# Space-charge limit of a mixed hydrogen ion beam: limits and scaling

**Problem.** Find the largest current density that a planar gap transmits for a beam of several ion species. Derive its behaviour for small and large admixture, gap and voltage, locate the crossovers, and evaluate them for a plasma giving H⁺, H₂⁺ and H₃⁺.

**Premises.** Ions enter at $x=0$ and are collected at $x=d$. The potential drop from the entrance is $\phi(x)$, with $\phi(0)=0$ and $\phi(d)=V>0$. The flow is steady, one-dimensional, collisionless and free of electrons, and magnetic fields are omitted. Species $i$ has mass $M_i$ and charge $q_ie$, where $q_i$ is a positive integer. It carries a fixed fraction $f_i$ of the electrical current density $J$, with $\sum_i f_i=1$. Ions start at rest, except in part 5, and move nonrelativistically, except in part 6. Formulas are in SI units.

**Data.** The voltage is 10 kV and the gap is 10 mm. For the ion with $i$ hydrogen nuclei take $q_i=1$ and $M_i=im$, with $m$ = 1.007 amu. The model source has assumed fractions $f_1$ = 0.2, $f_2$ = 0.3 and $f_3$ = 0.5. The numbers below belong to this model.

## 1. Dimensional analysis

Charge and mass enter the equations of motion through $q_ie/M_i$, and Poisson's equation adds $\varepsilon_0$. The four quantities $\varepsilon_0$, $V$, $d$ and $e/m$ are dimensionally independent. They form a charge density $\varepsilon_0V/d^2$ and a speed $\sqrt{eV/m}$, so the limiting current density has the form

$$J_0=\varepsilon_0\sqrt{\frac em}\,\frac{V^{3/2}}{d^2}\,F\!\left(f_i,\frac{M_i}{q_im}\right),$$

with $F$ dimensionless. A finite ion supply $J_s$, a launch energy $q_ieU$ and the speed of light $c$ add the groups $J_s/J_0$, $U/V$ and $q_ieV/(M_ic^2)$.

## 2. The limit

Energy conservation gives $v_i=\sqrt{2q_ie\phi/M_i}$, and continuity gives the charge densities $\rho_i=f_iJ/v_i$. Poisson's equation becomes

$$\varepsilon_0\frac{d^2\phi}{dx^2}=\frac{JS}{\sqrt{2e\phi}},\qquad S=\sum_i f_i\sqrt{\frac{M_i}{q_i}}.$$

Define

$$\boxed{J_0=\frac{4\varepsilon_0}{9}\,\frac{\sqrt{2e}\;V^{3/2}}{d^2S}}\tag{1}$$

and put $\xi=x/d$, $y=\phi/V$ and $j=J/J_0$. With primes denoting $d/d\xi$,

$$y''=\frac{4j}{9\sqrt y},\qquad y'^2=a^2+\frac{16}{9}j\sqrt y.\tag{2}$$

Here $a=y'(0)$ is the entrance field in units of $V/d$. Ions at rest cannot enter against a retarding field, so $a\ge0$. Integration across the gap gives

$$1=\int_0^1\frac{dy}{\sqrt{a^2+\frac{16}{9}j\sqrt y}}\le\frac1{\sqrt j}.\tag{3}$$

Hence $j\le1$, with equality at $a=0$, where $y=\xi^{4/3}$. Equation (1) is therefore the limit, and the mixture acts as one singly charged species of mass $S^2$.

For the data, $S^2$ = 2.24 amu and $J_0$ = 36.6 mA/cm².

## 3. Composition

Every $\rho_i$ varies as $\phi^{-1/2}$, so the share of the space charge held by species $i$ is independent of position:

$$p_i=\frac{f_i\sqrt{M_i/q_i}}{S}.$$

Let $J_i$ be the limit (1) for species $i$ alone. Then $f_iJ_0=p_iJ_i$, and

$$\frac1{J_0}=\sum_i\frac{f_i}{J_i},\qquad J_0=\sum_ip_iJ_i.$$

For hydrogen, $J_i=J_1/\sqrt i$, so every mixture satisfies $J_1/\sqrt3\le J_0\le J_1$.

| Ion | $f_i$ | $p_i$ | $J_i$ (mA/cm²) | $f_iJ_0$ (mA/cm²) |
|---|---|---|---|---|
| H⁺ | 0.2 | 0.134 | 54.5 | 7.31 |
| H₂⁺ | 0.3 | 0.285 | 38.5 | 11.0 |
| H₃⁺ | 0.5 | 0.581 | 31.5 | 18.3 |

**Small and large admixture.** Mix H⁺ with one molecular ion carrying the current fraction $f$, and let $r=\sqrt{M_i/m}$. Then $J_0/J_1=1/[1+(r-1)f]$, which expands to

$$\frac{J_0}{J_1}\simeq\begin{cases}1-(r-1)f, & f\ll1,\\[4pt] \dfrac1r\left[1+\left(1-\dfrac1r\right)(1-f)\right], & 1-f\ll1.\end{cases}$$

**Crossover.** The two species hold equal space charge when $rf=1-f$, that is, at $f=1/(1+r)$. This is 0.414 for H₂⁺ and 0.366 for H₃⁺.

**Dose rate.** At the limit, the flux of hydrogen nuclei is

$$\Gamma=\frac{J_0}{e}\sum_i i\,f_i=\frac{J_1}{e}\sum_ip_i\sqrt i.$$

Molecular ions thus lower the current but raise the flux, by a factor of at most $\sqrt3$. Here $\Gamma$ = 5.25 × 10¹⁷ cm⁻² s⁻¹, which is 1.54 times the value for pure H⁺.

## 4. Gap and supply

Let the plasma supply a current density $J_s$. When all of it crosses the gap, (1) gives

$$j=\frac{J_s}{J_0}=\left(\frac d{d_s}\right)^2=\left(\frac{V_s}{V}\right)^{3/2},$$

where $d_s$ is the gap at which $J_0=J_s$ for fixed $V$, and $V_s$ is the corresponding voltage for fixed $d$.

Introduce the exit field $b=y'(1)$, so that $b^2-a^2=16j/9$. Using $y'$ as the integration variable turns the integral in (3) into $3(a+b)^2=4(b+2a)$. The positive root is $a+b=\frac23\left(1+\sqrt{1+3a}\right)$, and therefore

$$j=\frac12\left[1+\left(1-\frac{3a}2\right)\sqrt{1+3a}\right],\qquad \frac{dj}{da}=-\frac{27a}{8\sqrt{1+3a}}.\tag{4}$$

**Small gap**, $d\ll d_s$. Expansion about $a=1$ gives

$$a\simeq1-\frac{16}{27}\left(\frac d{d_s}\right)^2.$$

The supply sets the current, and space charge weakens the entrance field at second order in $d$.

**Crossover**, $d\to d_s$ from below. Expansion about $a=0$ gives $j\simeq1-\frac{27}{16}a^2$, so the entrance field vanishes as $\sqrt{1-j}$.

**Large gap**, $d>d_s$. By (3), no steady flow carries the whole supply. The bound $J_0$ falls as $d^{-2}$.

For an assumed supply of 20 mA/cm², $d_s$ = 13.5 mm and $V_s$ = 6.69 kV. The given gap is supply-limited, with $j$ = 0.547 and, from (4), $a$ = 0.630.

## 5. Low voltage: launch energy

Let each ion enter with kinetic energy $q_ieU$, where $U$ is common to all species. Put $\eta=U/V$ and seek the current at which the entrance field is zero. The speeds now contain $\phi+U$ in place of $\phi$, so (2) becomes

$$y''=\frac{4j}{9\sqrt{y+\eta}},\qquad y'^2=\frac{16}{9}j\left(\sqrt{y+\eta}-\sqrt\eta\right).$$

Integration with $\sqrt{y+\eta}$ as the variable gives

$$j=\left(\sqrt{1+\eta}-\sqrt\eta\right)\left(\sqrt{1+\eta}+2\sqrt\eta\right)^2=(1+\eta)^{3/2}-\eta^{3/2}+3\sqrt\eta.\tag{5}$$

This factor is independent of composition. Its limits are

$$j\simeq\begin{cases}1+3\sqrt\eta+\frac32\eta, & V\gg U,\\[4pt] \frac92\sqrt\eta\left(1+\dfrac1{12\eta}\right), & V\ll U.\end{cases}$$

For $V\ll U$ the current is therefore linear in $V$. The leading terms of the two limits cross at $V=81U/4$.

For an assumed $U$ = 2 V, this crossover lies at 40.5 V. Because the first correction is a square root, the excess over $J_0$ is still 10% at 1.86 kV. At the given voltage it is 4.27%.

## 6. High voltage: relativistic motion

Return to $U=0$, keep zero entrance field, and define $V_i=M_ic^2/(q_ie)$. The Lorentz factor is $1+\phi/V_i$, so

$$v_i=c\,\frac{\sqrt{\phi^2+2\phi V_i}}{\phi+V_i}.$$

With $P(\phi)=\sum_if_i\sqrt{\phi^2+2\phi V_i}$, Poisson's equation reads $\varepsilon_0\,d^2\phi/dx^2=(J/c)\,dP/d\phi$. Its first integral is $(d\phi/dx)^2=2JP/(\varepsilon_0c)$, and a second integration gives

$$J=\frac{\varepsilon_0c}{2d^2}\left[\int_0^V\frac{d\phi}{\sqrt{P}}\right]^2.\tag{6}$$

**Voltage far below every $V_i$.** Expanding the square roots gives

$$P\simeq cS\sqrt{\frac{2\phi}{e}}\left(1+\frac{\phi}{4V_r}\right),\qquad \frac1{V_r}=\sum_i\frac{p_i}{V_i}.$$

The integral in (6) acquires the factor $1-3V/(56V_r)$, so

$$J\simeq J_0\left(1-\frac{3V}{28V_r}\right).$$

The correction is weighted by the space-charge shares. Here $V_r$ = 1.99 × 10⁹ V, and the relative reduction at the given voltage is 5.37 × 10⁻⁷.

**Voltage far above every $V_i$.** For large $\phi$, $P\simeq\phi+\sum_if_iV_i$. The integral

$$K=\int_0^\infty\left(\phi^{-1/2}-P^{-1/2}\right)d\phi$$

therefore converges, and the bracket in (6) is $2\sqrt V-K+O(V^{-1/2})$. Thus

$$J\simeq\frac{2\varepsilon_0cV}{d^2}\left(1-\frac K{\sqrt V}\right).$$

The masses drop out of the leading term. For the model mixture, quadrature gives $K/\sqrt{V_1}$ = 2.55, with $V_1$ = 9.38 × 10⁸ V.

**Crossovers.** The leading term equals $J_0$ at $V=81S^2c^2/(8e)$, which is 2.11 × 10¹⁰ V. The launch correction $3\sqrt{U/V}$ and the relativistic correction $-3V/(28V_r)$ have equal magnitude at

$$V_c=(28V_r)^{2/3}U^{1/3},$$

which is 1.84 × 10⁷ V. Below $V_c$ the launch term is the larger of the two.

The plot below shows $J/J_0$ at zero entrance field against $V$ for the model mixture, from (5) with $U$ = 2 V and from (6) with $U=0$, together with the leading terms at low, intermediate and high voltage. Both results stay close to $J_0$ for several decades around $V_c$, while (5) at low voltage and (6) at high voltage approach $J\propto V$, so that $J/J_0$ varies as $V^{-1/2}$. The transitions are gradual: where the leading terms cross, (5) already lies well above $J_0$ and (6) well below it.

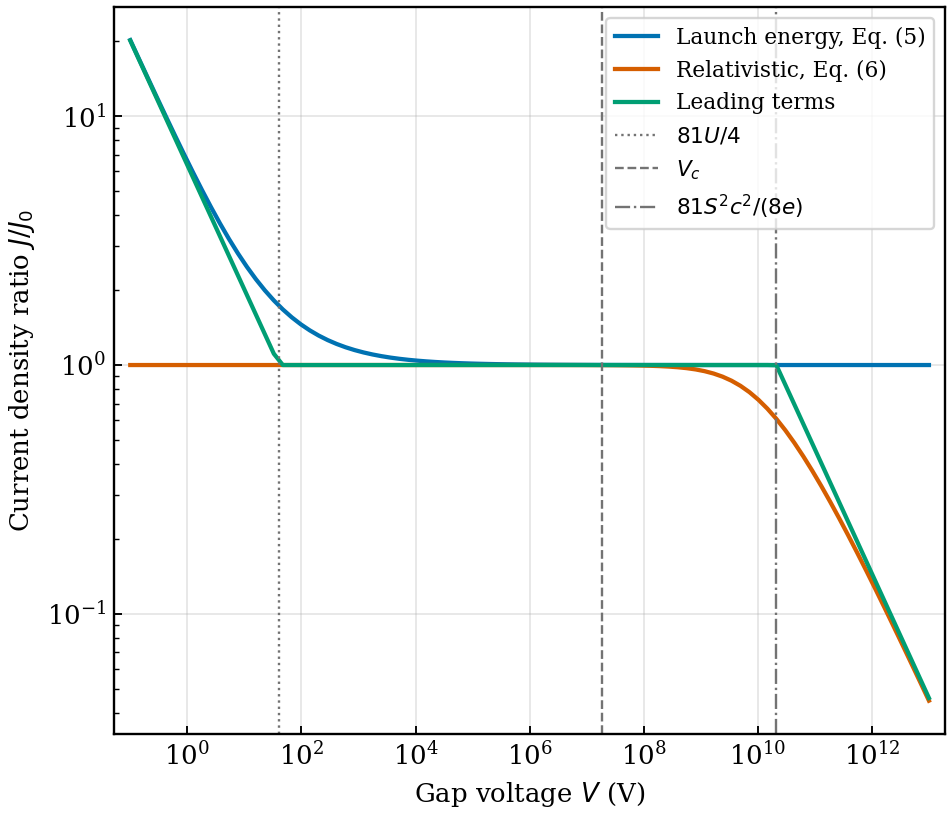

## 7. Scaling of the current at zero entrance field

| Range | Premise | Leading term of $J$ | Composition dependence |
|---|---|---|---|
| $V\ll U$ | nonrelativistic | $2\varepsilon_0\sqrt{2eU}\,V/(Sd^2)$ | $1/S$ |
| $U\ll V\ll V_i$ | nonrelativistic | $4\varepsilon_0\sqrt{2e}\,V^{3/2}/(9Sd^2)$ | $1/S$ |
| $V\gg V_i$ | $U=0$ | $2\varepsilon_0cV/d^2$ | none |